Detailed balance and the ratio of delayed fluorescence to phosphorescence

RESULT

A molecule has a ground state S0, an excited singlet S1 and a lower triplet T1. Thermal energy returns some triplets to S1, which then emits delayed fluorescence. The numbers of delayed-fluorescence photons N_DF and phosphorescence photons N_P obey

  N_DF/N_P = (k_F/k_P) (Φ_ISC/3) (q_S/q_T) exp(−ΔE_ST/k_B T).

The derivation has two parts. Detailed balance fixes the ratio of the two crossing rates, and a population balance turns that ratio into photon numbers.

SYMBOLS AND CONVENTIONS

ΔE_ST = E_S − E_T > 0 is the gap between the lowest level of S1 and the lowest level of T1. Zero-point energies are therefore included in it.

q_S and q_T are the partition functions of the spatial (orbital and vibrational) levels of S1 and T1. Each is counted from the lowest level of its own manifold and leaves out spin multiplicity.

k_F and k_P are the radiative rate constants of S1 → S0 and T1 → S0. They are not the reciprocals of the observed lifetimes.

k_ISC is the rate constant of intersystem crossing S1 → T1, summed over the three triplet sublevels. k_RISC is that of the reverse crossing T1 → S1.

k_n and k_g are the rate constants of nonradiative decay to S0 from S1 and from T1. The sums used below are

  k_S = k_F + k_n + k_ISC,
  k_T = k_P + k_g.

Φ_ISC = k_ISC/k_S is the probability that a molecule in S1 leaves it by crossing to T1.

Intensities are photon numbers integrated over each emission band. β stands for 1/(k_B T).

PREMISES

(a) The three spin sublevels of T1 have equal energy.

(b) Within S1, and within T1, the levels keep a Boltzmann distribution at the host temperature T. The two manifolds need not be in equilibrium with each other.

(c) The crossing is caused by a weak Hermitian coupling V, which contains the spin–orbit coupling and its modulation by the host. Its rates follow Fermi's golden rule, and the host is a thermal bath at temperature T.

(d) Light creates S1, and every later step is of first order in the population of S1 or T1. Triplet–triplet annihilation, reabsorption and depletion of S0 are thus left out.

(e) All molecules share the same gap and the same rate constants.

STEP 1. ONE PAIR OF LEVELS

Let i be a level of S1 with energy E_i, and f a level of T1, spin sublevel included, with energy E_f. Let a and b be host states with energies ε_a and ε_b, and let p_a = exp(−βε_a)/Z_host be the thermal probability of a. The golden rule gives

  w(i→f) = (2π/ħ) Σ_ab p_a |⟨f,b|V|i,a⟩|² δ(E_i + ε_a − E_f − ε_b),
  w(f→i) = (2π/ħ) Σ_ab p_b |⟨i,a|V|f,b⟩|² δ(E_f + ε_b − E_i − ε_a).

The squared matrix elements are equal because V is Hermitian, and the delta functions are equal because δ is even. The two sums differ in their weights p_a and p_b. Where the delta function is nonzero, ε_b − ε_a = E_i − E_f, so that

  p_a = p_b exp[β(ε_b − ε_a)] = p_b exp[β(E_i − E_f)].

The exponential does not depend on a or b and comes out of the sum:

  w(i→f) exp(−βE_i) = w(f→i) exp(−βE_f).      (1)

STEP 2. THE TWO MANIFOLDS

By premise (b) the probability of level i within S1 is exp(−βE_i)/Z_S, and that of level f within T1 is exp(−βE_f)/Z_T. Here Z_S and Z_T are the full partition functions on a common energy scale. The observable crossing constants are averages over initial levels and sums over final levels:

  k_ISC = (1/Z_S) Σ_i Σ_f exp(−βE_i) w(i→f),
  k_RISC = (1/Z_T) Σ_f Σ_i exp(−βE_f) w(f→i).

By equation (1) the two double sums agree term by term. Hence Z_S k_ISC = Z_T k_RISC, or

  k_RISC/k_ISC = Z_S/Z_T.

The singlet has one spin state, so Z_S = q_S exp(−βE_S). The triplet has three of equal energy, so Z_T = 3 q_T exp(−βE_T). Therefore

  k_RISC/k_ISC = (1/3) (q_S/q_T) exp(−βΔE_ST).      (2)

The matrix elements of V have dropped out. A stronger spin–orbit coupling that multiplies every w(i→f) by one factor speeds up both crossings by that factor and leaves their ratio unchanged.

STEP 3. POPULATION BALANCE

Let S and T* be the numbers of molecules in S1 and T1, and let G(t) be the rate at which light creates S1. Premise (d) gives

  dS/dt = G − k_S S + k_RISC T*,      (3)
  dT*/dt = k_ISC S − (k_T + k_RISC) T*.      (4)

Split S into a prompt part S_p, which has never been in T1, and a delayed part S_d, which has been there at least once. The prompt part is fed by light and the delayed part by reverse crossing:

  dS_p/dt = G − k_S S_p,
  dS_d/dt = −k_S S_d + k_RISC T*.      (5)

The sum of these two equations is equation (3).

Take illumination of finite duration. S_d vanishes before it starts and again after all excitations have decayed. Integrating equation (5) over all time makes the left side zero:

  ∫S_d dt = (k_RISC/k_S) ∫T* dt.      (6)

Under steady illumination dS_d/dt = 0, and the same relation holds between the populations themselves.

STEP 4. PHOTON RATIO

The photon numbers are N_DF = k_F ∫S_d dt and N_P = k_P ∫T* dt. Equation (6) gives

  N_DF/N_P = k_F k_RISC/(k_P k_S).

Now insert k_RISC from equation (2) and use k_ISC/k_S = Φ_ISC:

  N_DF/N_P = (k_F/k_P) (Φ_ISC/3) (q_S/q_T) exp(−βΔE_ST).      (7)

This is the stated result. Each factor has a definite origin. Equilibrium between S1 and T1 would set the population ratio to Z_S/Z_T. The actual ratio of delayed singlets to triplets is Φ_ISC Z_S/Z_T, because S1 also loses molecules to S0. The factor k_F/k_P converts populations into photon rates.

The nonradiative triplet constant k_g is absent from equation (7). A first-order quencher that acts on T1 alone lowers N_DF and N_P by the same factor.

STEP 5. DETECTION AFTER A DELAY

Suppose that a short flash excites the sample and the detector opens after the fast transient has died out. With G = 0, equations (3) and (4) have solutions proportional to exp(−λt), where

  (k_S − λ)(k_T + k_RISC − λ) = k_ISC k_RISC.      (8)

The left side minus the right side is an upward parabola in λ, and at λ = k_S it equals −k_ISC k_RISC < 0. Hence k_S lies between the two roots, and the smaller root is below k_S:

  λ = ½{k_S + k_T + k_RISC − √[(k_S − k_T − k_RISC)² + 4 k_ISC k_RISC]}.

In this slow mode dS/dt = −λS, and equation (3) gives S/T* = k_RISC/(k_S − λ). The ratio of photon numbers behind the gate is therefore

  (N_DF/N_P)_gated = (N_DF/N_P)/(1 − λ/k_S).      (9)

Equation (7) thus applies to gated data when λ/k_S is small compared with one.

STEP 6. WHAT THE ARRHENIUS SLOPE MEASURES

Define the apparent gap as E_app = −d ln(N_DF/N_P)/dβ. A plot of ln(N_DF/N_P) against 1/T has the slope −E_app/k_B. Take k_F, k_P and k_n as independent of temperature, and let k_ISC be proportional to exp(−βE_a). Three terms of the logarithm of equation (7) then depend on β.

The Boltzmann factor contributes ΔE_ST.

The partition functions contribute U_S − U_T, where U = −d ln q/dβ is the mean thermal energy above the lowest level of a manifold.

The crossing yield contributes through

  d ln Φ_ISC/dβ = (1 − Φ_ISC) d ln k_ISC/dβ = −(1 − Φ_ISC) E_a.

The sum is

  E_app = ΔE_ST + (U_S − U_T) + (1 − Φ_ISC) E_a.      (10)

The slope equals −ΔE_ST/k_B when q_S/q_T and Φ_ISC do not vary with temperature. The spin factor 1/3 affects the intercept and not the slope.

Harmonic vibrations show what the middle term means. A mode of angular frequency ω contributes ħω/[exp(βħω) − 1] to U, which tends to k_B T − ħω/2 as βħω → 0. If S1 and T1 have the same number of modes, the terms k_B T cancel and

  U_S − U_T → −½ Σ ħ(ω_S − ω_T).

This is minus the difference of the zero-point energies. With constant Φ_ISC, the high-temperature slope therefore gives the gap between the potential minima instead of the gap between the lowest levels.

STEP 7. WHY THE RATIO IS PLOTTED

Let N be the number of absorbed photons. Integrating equation (4) over all time gives (k_T + k_RISC)∫T* dt = k_ISC ∫S dt. Integrating equation (3) gives k_S ∫S dt = N + k_RISC ∫T* dt. Elimination of ∫S dt yields

  N_P/N = k_P Φ_ISC/[k_T + (1 − Φ_ISC) k_RISC].      (11)

Multiplication by N_DF/N_P = k_F k_RISC/(k_P k_S) gives the yield of delayed fluorescence:

  N_DF/N = (k_F/k_S) Φ_ISC k_RISC/[k_T + (1 − Φ_ISC) k_RISC].      (12)

Let k_RISC carry the factor exp(−βΔE_ST) and keep all other quantities constant. Differentiating the logarithm of equation (12) gives

  −d ln(N_DF/N)/dβ = ΔE_ST k_T/[k_T + (1 − Φ_ISC) k_RISC].      (13)

For Φ_ISC < 1 this is smaller than ΔE_ST. Delayed fluorescence plotted alone then underestimates the gap, because reverse crossing also drains the triplet population. The ratio N_DF/N_P is free of this effect, since both emissions draw on the same triplets.

NUMERICAL ILLUSTRATION: A MODEL OF C70 IN POLYSTYRENE

The model represents dilute C70 in polystyrene by the three states S0, S1 and T1 under premises (a) to (e). All its molecular parameters are assumed and taken as independent of temperature, so the results belong to the model:

  ΔE_ST = 0.25 eV
  k_F = 10⁶ s⁻¹
  k_n = 10⁷ s⁻¹
  k_ISC = 1.5 × 10⁹ s⁻¹
  k_P = 0.02 s⁻¹
  k_g = 40 s⁻¹
  q_S/q_T = 1

These give Φ_ISC = 0.9927. The factor in front of the exponential in equation (7) is

  A = (k_F/k_P)(Φ_ISC/3)(q_S/q_T) = 1.65 × 10⁷.

Equations (2) and (7) then give, at three chosen temperatures:

  T = 150 K: k_RISC = 1.99 s⁻¹, N_DF/N_P = 0.0659
  T = 225 K: k_RISC = 1260 s⁻¹, N_DF/N_P = 41.6
  T = 300 K: k_RISC = 3.16 × 10⁴ s⁻¹, N_DF/N_P = 1040

Phosphorescence supplies more photons at the lowest of these temperatures, and delayed fluorescence supplies more at the other two. The two are equal where A exp(−ΔE_ST/k_B T) = 1, that is, at

  T_x = ΔE_ST/(k_B ln A) = 175 K.

The gap follows from the ratios r₁ and r₃ at the lowest temperature T₁ and the highest temperature T₃. Subtracting the logarithms of equation (7) cancels A:

  ΔE_ST = k_B ln(r₃/r₁)/(1/T₁ − 1/T₃) = 0.250 eV.

This returns the assumed gap. The corresponding slope of ln(N_DF/N_P) against 1/T is −2900 K.

At 300 K the slow decay constant from equation (8) is λ = 270 s⁻¹, which corresponds to a lifetime of 3.71 ms. Since λ/k_S = 1.79 × 10⁻⁷, equation (9) makes the gated ratio equal to the time-integrated ratio to within this relative amount.

At the same temperature equation (13) gives an apparent gap of 0.0371 eV for delayed fluorescence plotted alone. In this model the ratio returns the full gap of 0.25 eV, whereas the local slope of the delayed fluorescence yield returns less than half of it.

The ratio N_DF/N_P follows a straight line against 1/T, while the delayed fluorescence yield N_DF/N bends away below it towards high temperature. Both are plotted on a logarithmic scale from 150 K to 300 K, each divided by its value at 150 K, with ΔE_ST = 0.25 eV and the other molecular parameters of the model held fixed.

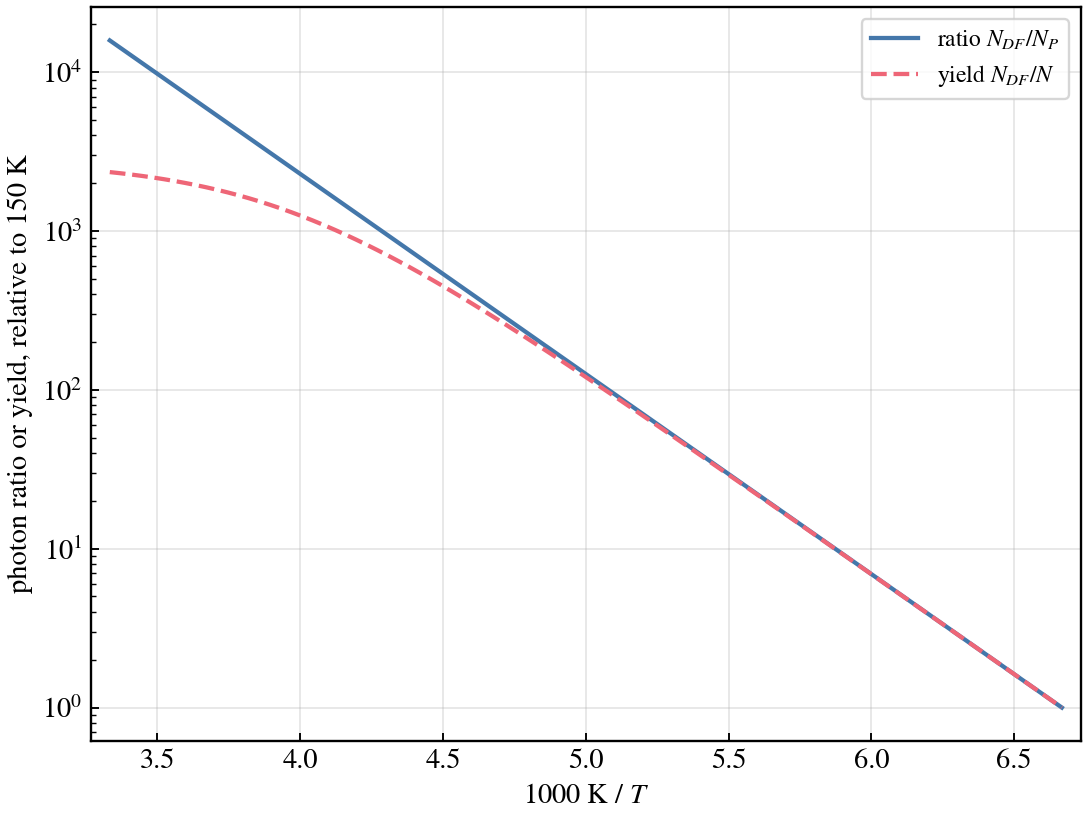

